\section{Space-charge-limited plasma anodisation of silicon}

A planar oxide on silicon grows by the arrival of negative oxygen ions that enter from a plasma and drift through the oxide under a constant voltage $V$. When the charge of these ions alone limits their current, the oxide thickness $X$ at time $t$ obeys
\begin{equation}
X^4 = X_0^4 + \frac{9}{2}\,\frac{W\varepsilon\mu V^2}{q}\,t ,
\label{eq:law}
\end{equation}
where $X_0$ is the thickness at $t=0$, $W$ the oxide volume formed per ion, $\varepsilon$ the absolute permittivity of the oxide, $\mu$ the ion mobility and $q>0$ the magnitude of the ion charge. The derivation has three parts: the steady ion current through an oxide of fixed thickness, the growth rate that this current produces, and the conditions under which the two may be combined.

\subsection{Premises and conventions}

The coordinate $x$ is fixed in the oxide. It runs from the outer surface, $x=0$, to the silicon interface, $x=X(t)$. All quantities depend on $x$ and $t$ alone, and SI units are used. The premises are as follows.
\begin{enumerate}
\item \emph{Charge.} The mobile oxygen ions, of number density $n$, are the only net charge inside the oxide. There are no traps, no fixed charge and no electronic space charge. The permittivity $\varepsilon$ is uniform.
\item \emph{Transport.} The ions drift relative to the oxide with a velocity proportional to the field, and $\mu$ is uniform and constant. Diffusion is neglected, on the condition $k_{\mathrm B}T\ll qV$, where $k_{\mathrm B}$ is the Boltzmann constant and $T$ the absolute temperature.
\item \emph{Supply.} The plasma maintains an ion density $n_0$ at $x=0$, and the limit $n_0\to\infty$ is taken.
\item \emph{Reaction.} Every ion that reaches the silicon is incorporated there and forms the volume $W$ of oxide. The volume appears as added thickness, and no oxide is lost at the outer surface.
\item \emph{Voltage.} The silicon side of the oxide is positive with respect to the outer surface, and the potential difference across the oxide itself is held at $V>0$.
\item \emph{Slow growth.} The ion distribution at each instant, including $t=0$, is the steady one for the thickness at that instant. The corresponding condition on $X_0$ is derived below.
\end{enumerate}

With $\phi$ the electric potential, define
\begin{equation}
F=\frac{\partial\phi}{\partial x}, \qquad \int_0^X F\,dx = V .
\label{eq:voltage}
\end{equation}
The electric field component along $x$ is $-F$. A negative ion in a region with $F>0$ is therefore driven towards the silicon, with velocity $\mu F$. The charge density is $-qn$, so Gauss's law, $\varepsilon\,\partial(-F)/\partial x=-qn$, becomes
\begin{equation}
\varepsilon\frac{\partial F}{\partial x}=qn .
\label{eq:gauss}
\end{equation}
The ion flux towards the silicon and the magnitude of the ionic current density are
\begin{equation}
\Gamma=n\mu F, \qquad j=q\Gamma=qn\mu F .
\label{eq:drift}
\end{equation}

\subsection{Steady current at fixed thickness}

Ion conservation reads $\partial n/\partial t+\partial\Gamma/\partial x=0$. In the steady state $\partial n/\partial t=0$, so $\Gamma$ and $j$ are independent of $x$. Substitution of $qn$ from \eqref{eq:gauss} into \eqref{eq:drift} gives
\begin{equation}
j=\varepsilon\mu F\frac{dF}{dx}
 =\frac{\varepsilon\mu}{2}\frac{d(F^2)}{dx}.
\end{equation}
Let $F_0$ be the value of $F$ at $x=0$. Integration from the outer surface gives
\begin{equation}
F^2=F_0^2+\frac{2jx}{\varepsilon\mu}.
\label{eq:fieldfinite}
\end{equation}

The supply premise fixes $F_0$. At the outer surface \eqref{eq:drift} reads $j=qn_0\mu F_0$, hence
\begin{equation}
F_0=\frac{j}{q\mu n_0}.
\label{eq:F0}
\end{equation}
To conclude that $F_0$ vanishes as $n_0\to\infty$, one needs a bound on $j$ that does not depend on $n_0$. Equation \eqref{eq:fieldfinite} implies $F\ge(2jx/\varepsilon\mu)^{1/2}$ at every $x$. Integration across the oxide with \eqref{eq:voltage} then gives
\begin{equation}
V\ge\left(\frac{2j}{\varepsilon\mu}\right)^{1/2}\int_0^X x^{1/2}\,dx
 =\frac{2}{3}\left(\frac{2j}{\varepsilon\mu}\right)^{1/2}X^{3/2}.
\end{equation}
Squaring and solving for $j$ yields
\begin{equation}
j\le j_{\mathrm s}, \qquad
j_{\mathrm s}=\frac{9}{8}\,\frac{\varepsilon\mu V^2}{X^3}.
\label{eq:mg}
\end{equation}
Since $j_{\mathrm s}$ does not contain $n_0$, \eqref{eq:F0} gives $F_0\le j_{\mathrm s}/(q\mu n_0)\to0$.

A lower bound shows that the current reaches $j_{\mathrm s}$ in this limit. For non-negative $a$ and $b$, $(a^2+b^2)^{1/2}\le a+b$. Applied to \eqref{eq:fieldfinite} and integrated, this gives
\begin{equation}
V\le F_0X+\frac{2}{3}\left(\frac{2j}{\varepsilon\mu}\right)^{1/2}X^{3/2}.
\end{equation}
Once $n_0$ is large enough that $F_0X<V$, the term $F_0X$ can be moved to the left and both sides squared:
\begin{equation}
j_{\mathrm s}\left(1-\frac{F_0X}{V}\right)^2\le j\le j_{\mathrm s}.
\end{equation}
Both bounds tend to $j_{\mathrm s}$ as $n_0\to\infty$. Thus $j=j_{\mathrm s}$, which is the Mott--Gurney law for the ions.

With $F_0=0$ and $j=j_{\mathrm s}$, equations \eqref{eq:fieldfinite} and \eqref{eq:gauss} give the profiles
\begin{equation}
F=\frac{3V}{2X}\left(\frac{x}{X}\right)^{1/2},\qquad
n=\frac{3\varepsilon V}{4qX^2}\left(\frac{X}{x}\right)^{1/2}.
\label{eq:profiles}
\end{equation}
The density diverges at $x=0$, as the supply limit requires, but its integral is finite. The number of mobile ions per unit area is
\begin{equation}
N=\int_0^X n\,dx=\frac{3\varepsilon V}{2qX}.
\label{eq:N}
\end{equation}

\subsection{Growth rate and thickness}

The silicon interface recedes through the oxide coordinate at the velocity $\dot X=dX/dt$. The number of ions that it captures per unit area and time is the flux relative to the moving plane, $\Gamma(X)-n(X)\dot X$. Each captured ion adds the volume $W$, so
\begin{equation}
\dot X=W\left[\Gamma(X)-n(X)\dot X\right],
\qquad
\dot X=\frac{W\Gamma(X)}{1+Wn(X)} .
\label{eq:interface}
\end{equation}
Under the slow-growth premise $Wn(X)\ll1$, a condition evaluated in the next subsection. To leading order the denominator is unity. With $\Gamma=j_{\mathrm s}/q$ from \eqref{eq:mg},
\begin{equation}
\frac{dX}{dt}=\frac{Wj_{\mathrm s}}{q}
=\frac{9}{8}\,\frac{W\varepsilon\mu V^2}{qX^3}.
\label{eq:rate}
\end{equation}
All factors on the right except $X$ are constant. Separation of variables and integration from $X_0$ at time zero to $X$ at time $t$ give
\begin{equation}
\int_{X_0}^{X}X'^3\,dX'=\frac{X^4-X_0^4}{4}
=\frac{9}{8}\,\frac{W\varepsilon\mu V^2}{q}\,t .
\end{equation}
Multiplication by 4 gives \eqref{eq:law}.

Two consequences follow directly. The time needed to reach a thickness $X$ is
\begin{equation}
t=\frac{2q\,(X^4-X_0^4)}{9W\varepsilon\mu V^2},
\end{equation}
so at fixed $X_0$ and $X$ it falls as $V^{-2}$. The ionic charge passed per unit area follows from $j=q\dot X/W$:
\begin{equation}
Q=\int_0^t j\,dt'=\frac{q\,(X-X_0)}{W}.
\label{eq:charge}
\end{equation}
This charge depends on the added thickness and not on the mobility or the voltage.

\subsection{Condition for slow growth}

The steady profiles were used while $X$ changes. The terms set aside can be evaluated from those profiles. Define the dimensionless number
\begin{equation}
\beta=\frac{WN}{X}=\frac{3W\varepsilon V}{2qX^2}.
\label{eq:beta}
\end{equation}
It is the thickness of oxide that the ions in transit could form, divided by the thickness present.

The first term set aside is the motion of the capturing plane in \eqref{eq:interface}. The density at $x=X$ from \eqref{eq:profiles} gives
\begin{equation}
Wn(X)=\frac{3W\varepsilon V}{4qX^2}=\frac{\beta}{2}.
\end{equation}

The second is the change of the stored ion density. At fixed $x$, \eqref{eq:profiles} has $n\propto X^{-3/2}$, so $\partial n/\partial t=-\frac{3}{2}(\dot X/X)n$. Integration of the conservation law across the oxide gives the difference between the fluxes at its two faces:
\begin{equation}
\Gamma(X)-\Gamma(0)=-\int_0^X\frac{\partial n}{\partial t}\,dx
=\frac{3}{2}\,\frac{\dot X}{X}\,N .
\end{equation}
Division by the leading flux $\Gamma=\dot X/W$ gives the relative difference $\frac{3}{2}\beta$.

The same number compares the two time scales. An ion crosses the oxide in the time
\begin{equation}
\tau=\int_0^X\frac{dx}{\mu F}=\frac{4X^2}{3\mu V},
\label{eq:transit}
\end{equation}
and \eqref{eq:rate} then gives $\dot X\tau/X=\beta$. The slow-growth premise is therefore $\beta\ll1$. Because $\beta\propto X^{-2}$ and $X$ increases, it suffices to impose the condition at the start:
\begin{equation}
X_0^2\gg\frac{3W\varepsilon V}{2q}.
\end{equation}
The initial thickness in \eqref{eq:law} must satisfy this inequality, so the derivation does not cover growth from $X_0=0$.

\subsection{Condition for neglecting diffusion}

For dilute ions the Einstein relation gives the diffusion coefficient $D=\mu k_{\mathrm B}T/q$. The density in \eqref{eq:profiles} falls towards the silicon, so the diffusive flux $-D\,\partial n/\partial x$ has the direction of the drift flux. Since $-(\partial n/\partial x)/n=1/(2x)$, their ratio is
\begin{equation}
\frac{-D\,\partial n/\partial x}{n\mu F}
=\frac{k_{\mathrm B}T}{2qxF}
=\frac{k_{\mathrm B}T}{3qV}\left(\frac{X}{x}\right)^{3/2}.
\label{eq:diffusion}
\end{equation}
The ratio reaches unity at the distance
\begin{equation}
x_{\mathrm d}=X\left(\frac{k_{\mathrm B}T}{3qV}\right)^{2/3}
\label{eq:xd}
\end{equation}
from the outer surface. Integration of $F$ from \eqref{eq:profiles} up to $x_{\mathrm d}$ assigns to this layer the voltage $V(x_{\mathrm d}/X)^{3/2}=k_{\mathrm B}T/(3q)$. The condition $k_{\mathrm B}T\ll qV$ thus makes both the layer thin compared with $X$ and its voltage small compared with $V$.

\subsection{Numerical illustration: doubly charged ions}

Consider a model oxide grown at 600 $^{\circ}$C with 30 V across it, starting from a thickness of 300 nm and anodised for 3600 s. The ions are O$^{2-}$, so $q=2e$, where $e$ is the elementary charge. The interface reaction is
\begin{equation}
\mathrm{Si}+2\,\mathrm{O}^{2-}\rightarrow\mathrm{SiO_2}+4\,e^- .
\end{equation}
Two ions form one SiO$_2$ unit, and therefore $W=\Omega/2$, where $\Omega$ is the oxide volume per SiO$_2$ unit. The model assumes $\Omega=$ 0.045 nm$^3$, a relative permittivity of 4, and an ion mobility of 1 $\mu$m$^2$/(V\,s) at the stated temperature. The results below belong to this model.

The volume per ion is $W=$ 0.0225 nm$^3$. Equation \eqref{eq:beta} gives an initial $\beta$ of 1.24 parts per million, and \eqref{eq:transit} gives an initial transit time of 4 ms. The thermal voltage $k_{\mathrm B}T/q$ is 0.0376 V, which is 0.125 per cent of the oxide voltage. By \eqref{eq:xd}, the layer in which diffusion matches or exceeds drift is initially 1.68 nm thick. Both smallness conditions are met.

Equations \eqref{eq:mg} and \eqref{eq:rate}, evaluated at the initial and final thickness, and the growth law \eqref{eq:law} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Start & End \\
\hline
Thickness (nm) & 300 & 459 \\
Ionic current density (A/m$^2$) & 1.33 & 0.371 \\
Growth rate (nm/s) & 0.0933 & 0.0261 \\
\hline
\end{tabular}
\end{center}

The added thickness is 159 nm, and by \eqref{eq:charge} it requires an ionic charge of 0.226 C/cm$^2$. The model oxide therefore reaches a final thickness of 459 nm.

The oxide thickness $X$ from \eqref{eq:law} is plotted against the anodisation time $t$ for oxide voltages of 15, 30 and 60 V, with the initial thickness of 300 nm and the other model parameters held fixed. Each curve flattens as the oxide thickens, and a higher voltage gives a thicker oxide at every time after the start.

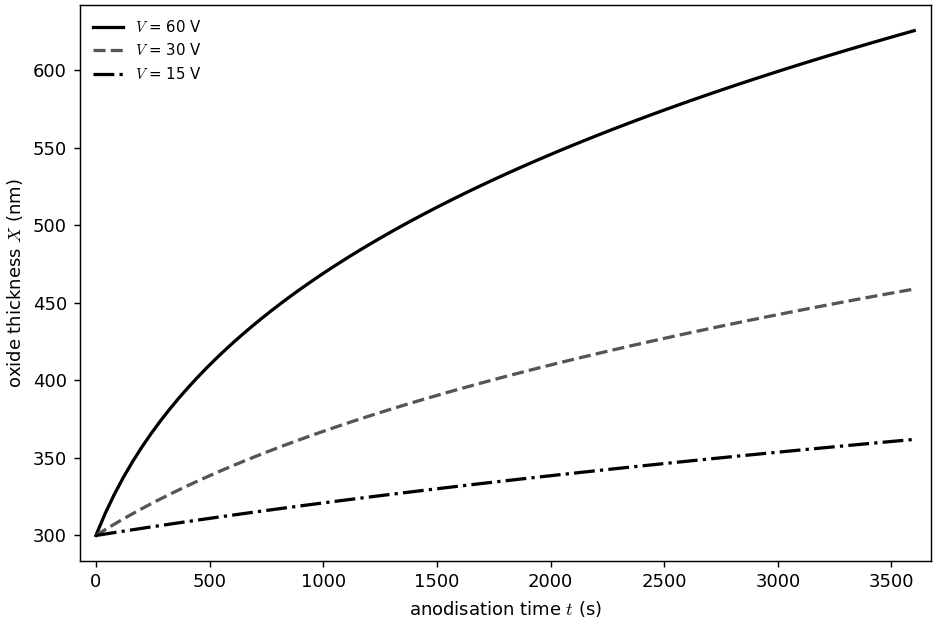

